Dear colleague,

Your estimate of Cpk from 80 copper thickness readings, one per wafer, has a sampling error that follows from the estimate and the number of wafers. Here are the formula, two separate proofs of it, and the assumptions each proof uses.

DEFINITIONS AND RESULT

Let LSL and USL be the fixed specification limits, m = (USL + LSL)/2 their midpoint and d = (USL − LSL)/2 half their distance. The thickness has mean μ and standard deviation σ > 0. The distance from μ to the nearer limit, counted negative if μ lies outside the limits, is d − |μ − m|, so

C = Cpk = min(USL − μ, μ − LSL)/(3σ) = (d − |μ − m|)/(3σ).

From n readings x₁, …, xₙ form the mean x̄ and the sample variance s² = Σ(xᵢ − x̄)²/(n − 1). The estimate is

Ĉ = (d − |x̄ − m|)/(3s).

The claim: if the readings are independent and normal, and μ ≠ m, then as n grows with μ, σ and the limits fixed,

√n (Ĉ − C) → N(0, V), V = 1/9 + C²/2.

The arrow means convergence in distribution, and N(0, V) is the normal law with mean 0 and variance V. In this sense Ĉ is asymptotically normal about C with variance 1/(9n) + C²/(2n).

FIRST DERIVATION: LINEARISE THE ESTIMATE

Write each reading as xᵢ = μ + σuᵢ. The uᵢ are independent standard normal variables. Let ū be the mean of the uᵢ and M the mean of the uᵢ². Then

x̄ = μ + σū,
s²/σ² = [n/(n − 1)] (M − ū²).

For a standard normal u we have E u = 0, E u² = 1, E u³ = 0 and E u⁴ = 3. Hence u and u² − 1 both have mean 0, and

Var(u) = 1,
Var(u² − 1) = E u⁴ − 1 = 2,
Cov(u, u² − 1) = E u³ − E u = 0.

The central limit theorem for pairs gives

(√n ū, √n (M − 1)) → (A, B),

where A and B are jointly normal with mean 0, variances 1 and 2, and covariance 0.

Next, pass from M to s². Rearranging the expression for s²/σ² gives

√n (s²/σ² − 1) = [n/(n − 1)] [√n (M − 1) − √n ū²] + √n/(n − 1).

The term √n ū² equals (√n ū)²/√n. Its numerator converges in distribution and its denominator grows without bound, so the term tends to 0 in probability. The last term tends to 0, and n/(n − 1) tends to 1. Therefore

(√n (x̄ − μ)/σ, √n (s²/σ² − 1)) → (A, B).

The estimate is a function of these two statistics, Ĉ = g(x̄, s²), with

g(a, b) = (d − |a − m|)/(3√b).

Let τ = +1 if μ > m and τ = −1 if μ < m. Because μ ≠ m and σ > 0, g is differentiable at (μ, σ²), with

∂g/∂a = −τ/(3σ),
∂g/∂b = −(d − |μ − m|)/(6σ³) = −C/(2σ²).

The delta method says that a function differentiable at the limiting point carries the joint limit over through its linear part. So

√n (Ĉ − C) → −[τ/(3σ)] σA − [C/(2σ²)] σ²B = −τA/3 − CB/2.

A linear combination of jointly normal variables is normal. The covariance is 0 and τ² = 1, so the variance is

(1/9)·1 + (C²/4)·2 = 1/9 + C²/2 = V.

This proves the claim. The term 1/9 comes from the error of the mean, and C²/2 from the error of the standard deviation.

SECOND DERIVATION: TAKE THE LIMIT OF THE FINITE-SAMPLE LAW

This route starts from the probability distribution at finite n. It uses neither the central limit theorem nor a derivative of the estimate.

Step 1: reduce to one limit. Replacing every x by 2m − x exchanges the two sides of the specification and leaves s, |x̄ − m| and C unchanged. We may therefore take μ > m. Define the one-sided estimate

D = (USL − x̄)/(3s).

When x̄ ≥ m, Ĉ = D. Let Φ and φ be the distribution function and density of the standard normal law. The mean x̄ is normal with standard deviation σ/√n, so

P(x̄ < m) = Φ(−√n (μ − m)/σ).

For every number c, P(Ĉ ≤ c) and P(D ≤ c) differ by at most this probability, which tends to 0. It is enough to find the limit law of D.

Step 2: the law of D. Put x̄ = μ + σZ/√n and q = s/σ. For independent normal readings, Z is standard normal and independent of q, and νq² has the chi-square law with ν = n − 1 degrees of freedom. Changing variable in the chi-square density gives the density of q for q > 0:

f(q) = [2 (ν/2)^(ν/2)/Γ(ν/2)] q^(ν−1) exp(−νq²/2).

Since USL − μ = 3σC,

D = (3C − Z/√n)/(3q).

As q is positive, D ≤ c is the same event as −Z ≤ 3√n (cq − C). The variable −Z is also standard normal. Averaging over q gives

P(D ≤ c) = ∫₀^∞ f(q) Φ(3√n (cq − C)) dq.

Step 3: the limit of the density. Set q = 1 + y/√(2ν). The density of y is h(y) = f(q)/√(2ν) where q > 0, and 0 elsewhere. For fixed y, the expansion of the logarithm gives

ν ln q − νq²/2 = −ν/2 − y²/2 + O(1/√ν),

because the terms linear in y cancel and the two quadratic terms add. The remaining factor 1/q tends to 1. Stirling's formula, Γ(ν/2) ~ √(4π/ν) (ν/2)^(ν/2) exp(−ν/2), turns the prefactor into

2 (ν/2)^(ν/2) exp(−ν/2)/[Γ(ν/2) √(2ν)] → 2/√(8π) = 1/√(2π).

Thus h(y) → φ(y) at every y. Both functions are probability densities, so Scheffé's lemma gives ∫|h − φ| dy → 0.

Step 4: the limit of the integral. To examine √n (D − C) ≤ z, set c = C + z/√n. The argument of Φ becomes

3√n (cq − C) = 3z [1 + y/√(2ν)] + 3Cy √(n/(2ν)) → 3z + 3Cy/√2.

The values of Φ lie between 0 and 1. Replacing h by φ therefore changes the integral by at most ∫|h − φ| dy, which tends to 0. With φ in place, dominated convergence allows the limit to be taken inside the integral:

P(√n (D − C) ≤ z) → ∫ φ(y) Φ(3z + 3Cy/√2) dy, with y from −∞ to ∞.

Step 5: evaluate the integral. Let X and Y be independent standard normal variables. For constants a and b,

∫ φ(y) Φ(a + by) dy = P(X ≤ a + bY) = P(X − bY ≤ a) = Φ(a/√(1 + b²)),

since X − bY is normal with mean 0 and variance 1 + b². Put a = 3z and b = 3C/√2:

Φ(3z/√(1 + 9C²/2)) = Φ(z/√(1/9 + C²/2)) = Φ(z/√V).

This is the distribution function of N(0, V), and the second proof is complete.

YOUR 80 WAFERS

For a worked example, take specification limits of 540 nm and 660 nm, a sample mean of 612 nm and a sample standard deviation of 8 nm. The nearer limit is the upper one, and

Ĉ = (660 − 612)/(3 × 8) = 2.0.

The value of C in V is unknown, but Ĉ converges to C in probability. Slutsky's theorem then permits V to be replaced by 1/9 + Ĉ²/2 without changing the normal limit. The estimated standard error is

√[1/(9n) + Ĉ²/(2n)] = 0.162.

At confidence level 0.95, the two-sided normal factor is 1.96. The approximate interval for Cpk runs from 1.68 to 2.32, and its coverage tends to 0.95 as n grows.

The ratio of the two parts of V is 9C²/2, which here is 18. The uncertainty in the standard deviation thus contributes more to the variance than the uncertainty in the mean.

The formula also gives a sample size. For a half-width w, solve z²V/n ≤ w², where z is the normal factor. With w = 0.2 and C equal to the present estimate, the smallest whole number is n = 203.

The plot below shows the approximate half-width z√(V/n) against the number of wafers for three values of Ĉ, each put in place of C in V, at confidence level 0.95. A larger Ĉ needs more wafers for the same half-width. At your 80 wafers the curve for Ĉ = 1 is already below the target of 0.2, while the curve for your estimate reaches it only near n = 203.

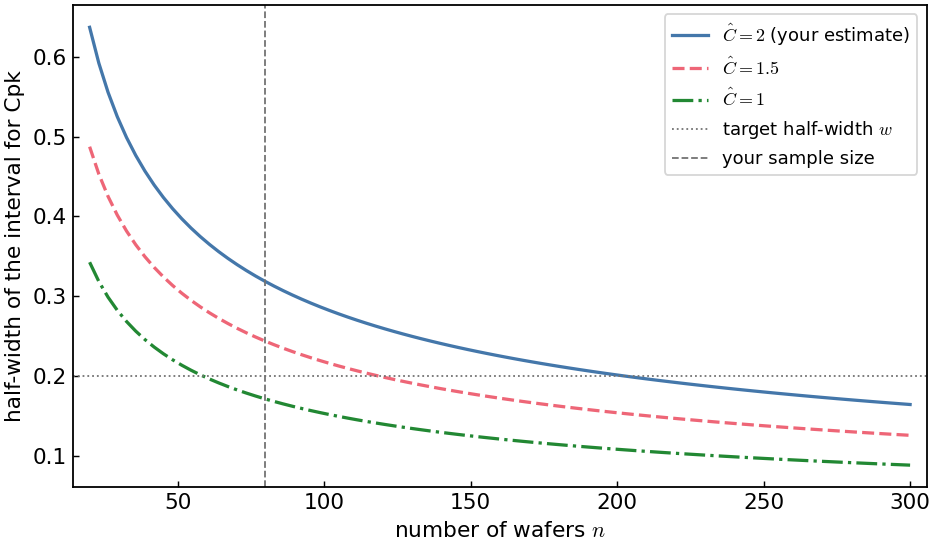

The integral in Step 2 lets us check the normal approximation at your sample size. Suppose the true mean and standard deviation equal the sample values above. Under the normal limit, the chance that the estimate exceeds C by more than 1.96 standard errors is 0.0250, and the chance that it falls short by more than that is the same. For D at n = 80, the integral gives 0.0466 for the upper tail and 0.0111 for the lower. The probability that x̄ falls on the other side of m, which bounds the difference between Ĉ and D in each tail, is 2.4 × 10⁻⁴¹. In this example an overestimate of that size is more probable than an underestimate of that size.

WHAT EACH ROUTE ASSUMES

Both routes take the readings as independent draws from one distribution, with σ > 0 and specification limits that are known constants. Both keep μ at a fixed nonzero distance from m while n grows. Neither requires C to be positive.

The first route uses normality of the readings through two numbers, E u³ = 0 and E u⁴ = 3. Suppose instead that the readings have a finite fourth moment, skewness γ = E u³ and excess kurtosis κ = E u⁴ − 3. Then A and B have covariance γ, and B has variance 2 + κ. The same linearisation gives

V = 1/9 + τγC/3 + (2 + κ)C²/4,

with a normal limit whenever this V is positive. For an assumed excess kurtosis of 1, zero skewness and the same Ĉ and n, the standard error becomes 0.197 instead of 0.162. This is the place to look if your thickness histogram has heavy tails.

The second route uses normality of the readings in full: it needs the normal law of x̄, the chi-square law of νs²/σ² and the independence of x̄ and s. In return it supplies the probability integral at finite n, from which the tail values above were computed.

The condition μ ≠ m enters the first route through the derivative of |a − m|, and the second through the vanishing probability that x̄ falls on the other side of m. To see that it is needed, put μ = m. Then d = 3σC and |x̄ − m| = σ|ū|, so with q = s/σ,

√n (Ĉ − C) = [−√n |ū|/3 − C√n (q − 1)]/q → −|A|/3 − CB/2.

Here √n (q − 1) → B/2 follows from the limit for s²/σ². The mean of |A| is √(2/π), so the limiting law has mean −√(2/π)/3 instead of 0. For a process centred on the midpoint, N(0, V) is therefore not the limit law.